\section*{Tunnelling splitting and nuclear spin weights in (HF)$_2$ and (DF)$_2$}

\subsection*{Question}

I am modelling the hydrogen fluoride dimer as two equivalent wells. In one, monomer 1 donates the hydrogen bond and monomer 2 accepts it; in the other the roles are interchanged. I want the splitting in terms of the barrier integral between the turning points. Is the prefactor $\hbar\omega/\pi$, or is there an extra $\sqrt{\pi/e}$ for the ground level?

Taking nuclear spins $1/2$ for H and F and $1$ for D, why are the weights $10:6$ in (HF)$_2$ but $15:21$ in (DF)$_2$? What changes if the wells differ in depth? And what barrier does an assumed splitting of 0.053 cm$^{-1}$ imply for a model of (DF)$_2$? I would like to see two independent derivations.

\subsection*{Answer}

The ground level does carry $\sqrt{\pi/e}$, the first member of a sequence of factors that tends to 1. The weights reverse because HF contains two fermionic nuclei and DF contains one. Route 1 below matches wavefunctions and counts states; Route 2 sums over paths and takes traces.

\subsubsection*{Model and result}

Let $\mathbf R$ point from the centre of mass of monomer 1 to that of monomer 2, and let $\vartheta_i$ be the angle between the bond of monomer $i$ and the direction towards its partner. The interchange coordinate $x$ is proportional to $\vartheta_1-\vartheta_2$ and scaled to a length. The interchange $P$ swaps both pairs of like nuclei, so it sends $x\to-x$ and $\mathbf R\to-\mathbf R$. With a constant effective mass $m$, take
\begin{equation}
\hat H=-\frac{\hbar^2}{2m}\frac{d^2}{dx^2}+V(x)+\frac{\delta}{2}\,\mathrm{sgn}\,x .
\end{equation}
The potential $V$ is smooth, even and confining. It has two minima, with $V(\pm a)=0$ and $V''(\pm a)=m\omega^2$, and one barrier between them. The asymmetry $\delta$ raises the right well relative to the left. For the level $n$ of one well define
\begin{equation}
\ell=\sqrt{\frac{\hbar}{m\omega}},\qquad \nu=n+\frac12,\qquad
\theta_n=\frac1\hbar\int_{-b}^{b}q\,dx ,
\end{equation}
where $q=|p|=\sqrt{2m(V-\nu\hbar\omega)}$ and $\pm b$ are the inner turning points, at which $q=0$. The sign $\simeq$ denotes the leading term as $\ell/a\to0$ at fixed $n$ and fixed shape of $V$. We take $|\delta|\ln(a/\ell)\ll\hbar\omega$.

For the spin weights, let the monomers stay intact, let the energy be independent of nuclear spin, and let the electronic state be unchanged by $P$. With X standing for H or D, a monomer has $N=(2I_X+1)(2I_F+1)$ nuclear spin states. Each swapped pair of fermions contributes a minus sign, so the Pauli principle requires
\begin{equation}\label{pauli}
P\Psi=\eta\Psi,\qquad \eta=(-1)^{2I_X+2I_F}.
\end{equation}
Swapping a single pair leads to the other pairing of the nuclei into monomers. The Pauli principle fixes $\Psi$ there and adds no further condition.

The results to be derived are the splitting of equivalent wells,
\begin{equation}\label{split}
\Delta_n\simeq g_n\frac{\hbar\omega}{\pi}e^{-\theta_n},\qquad
g_n=\frac{\sqrt{2\pi}}{n!}\,\nu^{\nu}e^{-\nu},
\end{equation}
the spacing in unequal wells,
\begin{equation}\label{gap}
E_{\rm upper}-E_{\rm lower}\simeq\sqrt{\delta^2+\Delta_n^2},
\end{equation}
and the weight of a rovibrational level that is symmetric ($\sigma=+1$) or antisymmetric ($\sigma=-1$) under interchange,
\begin{equation}\label{weights}
w_\sigma=\tfrac12N(N+\sigma\eta).
\end{equation}
Here $g_0=\sqrt{\pi/e}$, which is 1.075; $g_1$ is 1.028, and Stirling's formula gives $g_n\to1$ for large $n$.

\subsubsection*{Route 1: matching wavefunctions and counting states}

\textbf{The tail of a one-well state.} For $\delta=0$, let $\phi(x)$ be the solution of energy $\epsilon_n\simeq\nu\hbar\omega$ that is normalised in the right well and decays from there into the barrier. Choose it positive in the barrier, where its WKB form is
\begin{equation}\label{wkb}
\phi(x)\simeq\frac{C}{\sqrt{q(x)}}\exp\left(-\frac1\hbar\int_x^b q\,dx'\right).
\end{equation}
To find $C$, put $y=(a-x)/\ell$ and consider the window $\sqrt{2\nu}\ll y\ll(a/\ell)^{1/3}$. The lower bound keeps us away from the turning point. The upper bound suppresses the cubic term of $V$, which contributes of order $y^3\ell/a$ to the exponent. In this window $\phi$ is therefore also the tail of a normalised oscillator function. The leading term $(2y)^n$ of the Hermite polynomial gives
\begin{equation}\label{tail}
\phi^2\simeq\frac{2^n}{n!\sqrt\pi\,\ell}\,y^{2n}e^{-y^2}.
\end{equation}
In the same window $q=(\hbar/\ell)\sqrt{y^2-2\nu}$, and the exponent of \eqref{wkb} contains
\begin{equation}\label{osc}
\begin{split}
\int_{\sqrt{2\nu}}^{y}\sqrt{y'^2-2\nu}\,dy'
&=\frac y2\sqrt{y^2-2\nu}-\nu\,\mathrm{arcosh}\frac{y}{\sqrt{2\nu}}\\
&\simeq\frac{y^2}{2}-\frac\nu2-\frac\nu2\ln\frac{2y^2}{\nu}.
\end{split}
\end{equation}
The square of \eqref{wkb} becomes $C^2(\ell/\hbar)(2e/\nu)^\nu y^{2n}e^{-y^2}$. Its dependence on $y$ is that of \eqref{tail}, and equating the coefficients gives
\begin{equation}\label{norm}
C^2=\frac{m\omega}{\sqrt{2\pi}\,n!}\,\nu^\nu e^{-\nu}=\frac{m\omega}{2\pi}\,g_n .
\end{equation}

\textbf{Coupling the wells.} Now restore $\delta$. On $x>0$ the function $\phi$ still solves the Schr\"odinger equation, with energy $\epsilon_n+\delta/2$. Let $\psi$ be an eigenfunction of $\hat H$ with energy $E$. Multiply the equation for $\psi$ by $\phi$ and that for $\phi$ by $\psi$, subtract, and integrate over the right half-line:
\begin{equation}\label{wronski}
\left(E-\epsilon_n-\frac\delta2\right)\int_0^\infty\phi\psi\,dx
=\frac{\hbar^2}{2m}\left[\phi\psi'-\psi\phi'\right]_{x=0}.
\end{equation}
An energy change of order $\delta$ alters the barrier exponent by order $(\delta/\hbar\omega)\ln(a/\ell)$, which is small by our premise. We may thus insert $\psi\simeq c_R\phi(x)+c_L\phi(-x)$, with \eqref{wkb} continued through the middle of the barrier. The integral on the left is then $c_R$. In the bracket the terms in $c_R$ cancel, leaving $-2c_L\phi(0)\phi'(0)$. The left half-line gives the mirror equation with $\delta$ reversed. Together they read
\begin{equation}\label{matrix}
\begin{pmatrix}\epsilon_n+\delta/2&-\Delta_n/2\\-\Delta_n/2&\epsilon_n-\delta/2\end{pmatrix}
\begin{pmatrix}c_R\\c_L\end{pmatrix}
=E\begin{pmatrix}c_R\\c_L\end{pmatrix},
\end{equation}
where $\Delta_n=(2\hbar^2/m)\phi(0)\phi'(0)$. The eigenvalues are $\epsilon_n\pm\frac12\sqrt{\delta^2+\Delta_n^2}$, which proves \eqref{gap}.

Since $q$ is even, $q'(0)=0$, and \eqref{wkb} gives $\phi'(0)=q(0)\phi(0)/\hbar$ and $\phi(0)^2=C^2e^{-\theta_n}/q(0)$. With \eqref{norm},
\begin{equation}
\Delta_n\simeq\frac{2\hbar}{m}C^2e^{-\theta_n}=g_n\frac{\hbar\omega}{\pi}e^{-\theta_n},
\end{equation}
which is \eqref{split}. Because $\Delta_n>0$, the lower state for $\delta=0$ has $c_R=c_L$ and is even in $x$.

\textbf{Counting spin states.} Label the spin states of one monomer by $j=1,\dots,N$, so that the dimer has the product states $|jk\rangle$. The $N$ states $|jj\rangle$ and the $N(N-1)/2$ sums $|jk\rangle+|kj\rangle$ with $j<k$ are symmetric under interchange, making $N(N+1)/2$ in all. The $N(N-1)/2$ differences $|jk\rangle-|kj\rangle$ are antisymmetric. By \eqref{pauli}, a rovibrational function of symmetry $\sigma$ must multiply a spin function of symmetry $\sigma\eta$, which proves \eqref{weights}.

For HF, $N=4$ and $\eta=+1$. Symmetric levels take the 10 symmetric spin functions and antisymmetric levels the 6 antisymmetric ones. For DF, $N=6$ and $\eta=-1$. Symmetric levels now take the 15 antisymmetric spin functions and antisymmetric levels the 21 symmetric ones.

\subsubsection*{Route 2: summing over paths and taking traces}

\textbf{The kink.} The matrix elements of $e^{-\hat HT/\hbar}$ are sums over paths of imaginary-time duration $T$, weighted by $e^{-S/\hbar}$. For $\delta=0$,
\begin{equation}
S=\int\left(\tfrac12m\dot x^2+V\right)d\tau .
\end{equation}
The stationary path $x_c(\tau)$ from $-a$ to $a$, called the kink, obeys $m\dot x_c=p_0(x_c)$ with $p_0=\sqrt{2mV}$. Centre it at $x_c(0)=0$. Its action is
\begin{equation}
S_0=\int_{-a}^{a}p_0\,dx=\int m\dot x_c^2\,d\tau .
\end{equation}
Near the right minimum $p_0$ tends to $m\omega(a-x)$. At late times, therefore,
\begin{equation}\label{B}
a-x_c\simeq Be^{-\omega\tau},
\end{equation}
which defines a length $B$. The velocity $u=\dot x_c$ is even in $\tau$ and has the tails $\omega Be^{-\omega|\tau|}$.

\textbf{Fluctuations.} Deviations from the kink are governed by the operator $\mathcal M=-d^2/d\tau^2+V''(x_c)/m$, and deviations from a path resting in one well by $\mathcal M_0=-d^2/d\tau^2+\omega^2$. Expand them in eigenfunctions $e_k$ normalised by $\int me_k^2\,d\tau=1$. A mode of eigenvalue $\lambda_k$ and amplitude $c_k$ adds $\lambda_kc_k^2/2$ to the action. With the measure $dc_k/\sqrt{2\pi\hbar}$ it contributes the factor $\lambda_k^{-1/2}$.

Differentiating the equation of motion shows that $\mathcal Mu=0$. This mode shifts the centre $\tau_c$ of the kink; it has no node, so all other eigenvalues are positive. Its normalised form is $u/\sqrt{S_0}$, whence $|dc_0|=\sqrt{S_0}\,|d\tau_c|$. Relative to a resting path, a kink centred within $d\tau_c$ thus has the weight $\kappa\,d\tau_c$, with
\begin{equation}\label{kappa}
\kappa=\sqrt{\frac{S_0}{2\pi\hbar}}
\left(\frac{\det\mathcal M_0}{\det'\mathcal M}\right)^{1/2}e^{-S_0/\hbar}.
\end{equation}
The prime omits the lowest eigenvalue.

Take the interval $|\tau|\le T/2$, with $\omega T\gg1$ and deviations that vanish at its ends. The Gelfand--Yaglom theorem states that $\det\mathcal M/\det\mathcal M_0=f(T/2)/f_0(T/2)$. Here $\mathcal Mf=0$ and $\mathcal M_0f_0=0$, and both functions start at $-T/2$ with value 0 and slope 1. A second solution of $\mathcal Mv=0$, having unit Wronskian with $u$, is the odd function
\begin{equation}
v=u\int_0^\tau\frac{d\tau'}{u^2},\qquad
v\simeq\frac{e^{\omega\tau}}{2\omega^2B}\quad(\omega\tau\gg1).
\end{equation}
Then $f=u(-T/2)\,v-v(-T/2)\,u$, so that $f(T/2)=2u(T/2)v(T/2)\simeq1/\omega$. Since $f_0(T/2)=\sinh(\omega T)/\omega$, the ratio of the full determinants is $2e^{-\omega T}$.

On this finite interval the lowest eigenvalue $\lambda_0$ is slightly positive. Its eigenfunction $\chi$ follows $u$ in the interior. Near the right end it is $\omega B(e^{-\omega\tau}-e^{-\omega(T-\tau)})$, which vanishes at $T/2$. Integrating $u\mathcal M\chi-\chi\mathcal Mu$ over the interval gives
\begin{equation}
\lambda_0\frac{S_0}{m}\simeq-2u(T/2)\,\dot\chi(T/2)=4\omega^3B^2e^{-\omega T}.
\end{equation}
Dividing out $\lambda_0$ and inserting the result in \eqref{kappa}, we obtain
\begin{equation}\label{rate}
\frac{\det'\mathcal M}{\det\mathcal M_0}=\frac{S_0}{2m\omega^3B^2},\qquad
\kappa=\frac{\omega B}{\sqrt\pi\,\ell}\,e^{-S_0/\hbar}.
\end{equation}

\textbf{Many kinks and unequal wells.} As $\kappa/\omega\to0$, the kinks are far apart compared with their duration and can be summed independently. Restore $\delta$ and put $\gamma=\delta/2\hbar$. A stay of duration $t$ contributes $e^{-(\omega/2+\gamma)t}$ in the right well and $e^{-(\omega/2-\gamma)t}$ in the left.

A path from $a$ back to $a$ with $2k$ crossings has $k+1$ stays on the right and $k$ on the left. The integral over the crossing times is a convolution, which a Laplace transform turns into a product. Multiply $\langle a|e^{-\hat HT/\hbar}|a\rangle$ by $e^{-(z-\omega/2)T}$ and integrate over $T$. Up to a constant factor the result, for sufficiently large $z$, is
\begin{equation}\label{series}
\frac1{z+\gamma}\sum_{k=0}^\infty\left(\frac{\kappa^2}{z^2-\gamma^2}\right)^k
=\frac{z-\gamma}{z^2-\gamma^2-\kappa^2}.
\end{equation}
A level of energy $E$ produces a pole at $z=\omega/2-E/\hbar$. The two levels are therefore $E=\hbar\omega/2\pm\hbar\sqrt{\gamma^2+\kappa^2}$. This is \eqref{gap} for the ground doublet, with $\Delta_0=2\hbar\kappa$.

\textbf{Excited doublets.} Set $\delta=0$ again and let $P_x$ be the reflection of $x$. Even states enter its trace with a plus sign and odd states with a minus sign. With $\Delta_n=E_{\rm odd}-E_{\rm even}$ and $\Delta_nT\ll\hbar$,
\begin{equation}\label{trace}
\mathrm{Tr}\left(P_xe^{-\hat HT/\hbar}\right)\simeq\frac T\hbar\sum_n\Delta_ne^{-\nu\omega T}.
\end{equation}
The same trace is a sum over paths with $x(T)=-x(0)$, led by one kink or one reversed kink. Continued in time, such a path is a chain of crossings a time $T$ apart. Between two of them \eqref{B} gives $a-x\simeq B(e^{-\omega\tau}+e^{-\omega(T-\tau)})$.

The Hamilton--Jacobi relation is $dS/dT=V-m\dot x^2/2$. At the midpoint $\dot x=0$ and $V=2m\omega^2B^2e^{-\omega T}$. Integrating down from infinite $T$ gives
\begin{equation}
\frac{S(T)}{\hbar}\simeq\frac{S_0}{\hbar}-\Lambda e^{-\omega T},\qquad
\Lambda=\frac{2B^2}{\ell^2}.
\end{equation}
Take the limit $\ell/a\to0$ with $\Lambda e^{-\omega T}$ fixed. Then $\omega T\to\infty$, the fluctuation factor keeps its long-time value, and the trace is $2\kappa Te^{-\omega T/2}\exp(\Lambda e^{-\omega T})$. Expanding in powers of $e^{-\omega T}$ and comparing with \eqref{trace} yields
\begin{equation}\label{inst}
\Delta_n\simeq2\hbar\kappa\frac{\Lambda^n}{n!}
=\hbar\omega\sqrt{\frac2\pi}\,\frac{\Lambda^\nu}{n!}\,e^{-S_0/\hbar}.
\end{equation}
This is positive, so the even state lies lower.

\textbf{Conversion to turning points.} Split the integral for $\theta_n/2$ at $x_1=a-Y\ell$, with $\sqrt{2\nu}\ll Y\ll(a/\ell)^{1/3}$. For $x<x_1$ expand $q\simeq p_0-m\nu\hbar\omega/p_0$. The integral of $m/p_0$ is the time at which the kink reaches $x_1$, and \eqref{B} supplies that time. Hence
\begin{equation}
\frac1\hbar\int_0^{x_1}q\,dx\simeq\frac{S_0}{2\hbar}-\frac{Y^2}{2}-\nu\ln\frac{B}{Y\ell}.
\end{equation}
From $x_1$ to $b$ the potential is harmonic, and the contribution is the elementary integral \eqref{osc} at $y=Y$. In the sum $Y$ cancels:
\begin{equation}
\theta_n\simeq\frac{S_0}{\hbar}-\nu-\nu\ln\frac\Lambda\nu .
\end{equation}
Thus $\Lambda^\nu e^{-S_0/\hbar}\simeq\nu^\nu e^{-\nu}e^{-\theta_n}$, and \eqref{inst} turns into \eqref{split}, including the factor $g_n$.

\textbf{Weights as traces.} The operator $(1+\eta P)/2$ projects onto the states allowed by \eqref{pauli}, and the trace of a projector is the dimension of its range. Take the trace over one rovibrational state of symmetry $\sigma$ times all $N^2$ spin states.

The swap of two nuclei of spin $I$ has a diagonal element 1 when their spin projections agree and 0 otherwise, so its trace is $2I+1$. The spin part of $P$ is the product of two such swaps. Therefore
\begin{equation}
w_\sigma=\tfrac12\left[N^2+\sigma\eta\,(2I_X+1)(2I_F+1)\right],
\end{equation}
which is \eqref{weights}. For (HF)$_2$ this is $(16+4\sigma)/2$, or $10:6$. For (DF)$_2$ it is $(36-6\sigma)/2$, or $15:21$.

\subsubsection*{A model of (DF)$_2$}

Assume the quartic potential $V=m\omega^2(x^2-a^2)^2/8a^2$. Its kink is $x_c=a\tanh(\omega\tau/2)$, so $B=2a$. With $s=S_0/\hbar=2a^2/3\ell^2$ we have $\Lambda=12s$, and \eqref{inst} gives
\begin{equation}\label{quartic}
\Delta_0\simeq2\hbar\omega\sqrt{\frac{6s}{\pi}}\,e^{-s},\qquad
V(0)=\frac{3}{16}\,s\,\hbar\omega .
\end{equation}
Quote energies as wavenumbers, and assume $\hbar\omega$ to be 150 cm$^{-1}$. Solving \eqref{quartic} on the branch $s>1/2$ for your assumed splitting of 0.053 cm$^{-1}$ gives $s$ = 10.1 and a barrier of 285 cm$^{-1}$. This barrier is a property of the model.

For the same potential the turning-point form \eqref{split} gives 0.0549 cm$^{-1}$. Diagonalising $\hat H$ in a basis of sinc functions spaced by 0.4\,$\ell$ gives 0.0474 cm$^{-1}$. The table divides these two splittings by \eqref{quartic}, for this $s$ and for a second, assumed value.

\begin{center}
\begin{tabular}{ccc}
$s$ & turning-point form & diagonalisation\\
\hline
10.1 & 1.036 & 0.895\\
20 & 1.022 & 0.949
\end{tabular}
\end{center}

Both ratios move towards 1 as $s$ grows. Extrapolating the last column linearly in $1/s$ to $1/s=0$ gives 1.004.

How do the two semiclassical forms and the diagonalisation come together as the barrier grows? The plot shows the ground splitting of the quartic potential divided by \eqref{quartic} against $1/s$, with the turning-point form as a curve and the diagonalisations at $s$ = 10.1 and 20 as points on their line of extrapolation. The turning-point form approaches 1 from above and the diagonalisation from below, so both semiclassical forms overestimate the splitting in the model of (DF)$_2$.

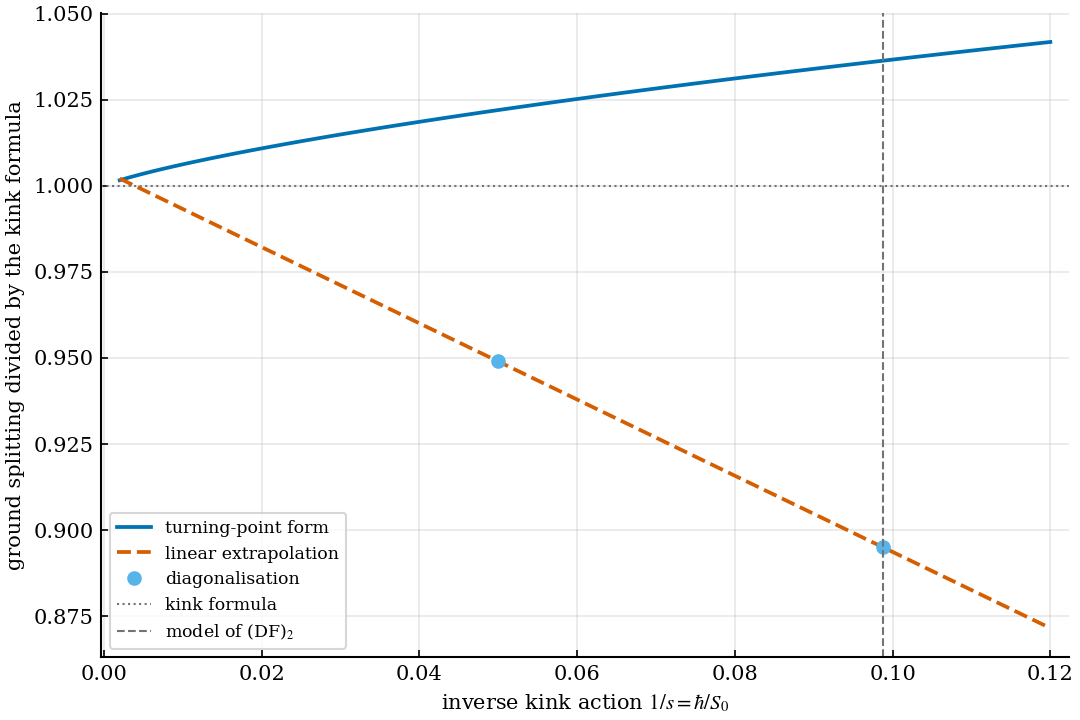

The label $\sigma$ refers to the whole rovibrational function. For states with no angular momentum about $\mathbf R$, take that function to be $\psi_\pm(x)Y_{JM}(\hat{\mathbf R})$ times a factor unchanged by $P$, where $\psi_+$ is the even, lower state. Reversing $\mathbf R$ multiplies $Y_{JM}$ by $(-1)^J$, so $\sigma=\pm(-1)^J$. In (DF)$_2$ the lower and upper members of a doublet then have weights 15 and 21 for even $J$, and 21 and 15 for odd $J$.

The term in $\delta$ is odd under $P$, while the Hamiltonian of identical monomers commutes with $P$. A nonzero $\delta$ therefore describes distinguishable monomers, such as one HF and one DF. No interchange condition applies to them, and both levels have all $4\times6=24$ spin states. With the same assumed $\Delta_0$ and an assumed $\delta$ of 0.1 cm$^{-1}$, equation \eqref{gap} gives a spacing of 0.113 cm$^{-1}$.

\subsubsection*{What each route assumes}

\textbf{Both routes} assume one coordinate with constant mass, a smooth even potential with quadratic minima and one barrier, and the limit $\ell/a\to0$ at fixed $n$. The asymmetry is a step with $|\delta|\ln(a/\ell)\ll\hbar\omega$. The weights do not use the semiclassical limit. They rest on the Pauli principle, identical and intact monomers, a symmetric electronic state and spin-independent energies.

\textbf{Route 1} assumes that the WKB form holds across the barrier and overlaps the oscillator tail in a window of $y$. It also assumes that each eigenfunction of a doublet is a combination of two one-well functions, which requires $\Delta_n$ and $|\delta|$ to be small compared with $\hbar\omega$. It gives \eqref{split} and \eqref{gap} for each fixed $n$, with $g_n$ arising from the normalisation of the tail.

\textbf{Route 2} assumes Gaussian fluctuations about the kink, which requires $S_0\gg\hbar$, and independent kinks, which requires $\kappa\ll\omega$. The asymmetry weights the stays in the wells and leaves the shape of the kink unchanged; the sum \eqref{series} gives \eqref{gap} for the ground doublet. For excited doublets the route assumes that the two expansions of the trace may be compared term by term. It uses no wavefunction matching, and $g_n$ arises when $S_0$ and $\Lambda$ are expressed through the turning-point integral $\theta_n$.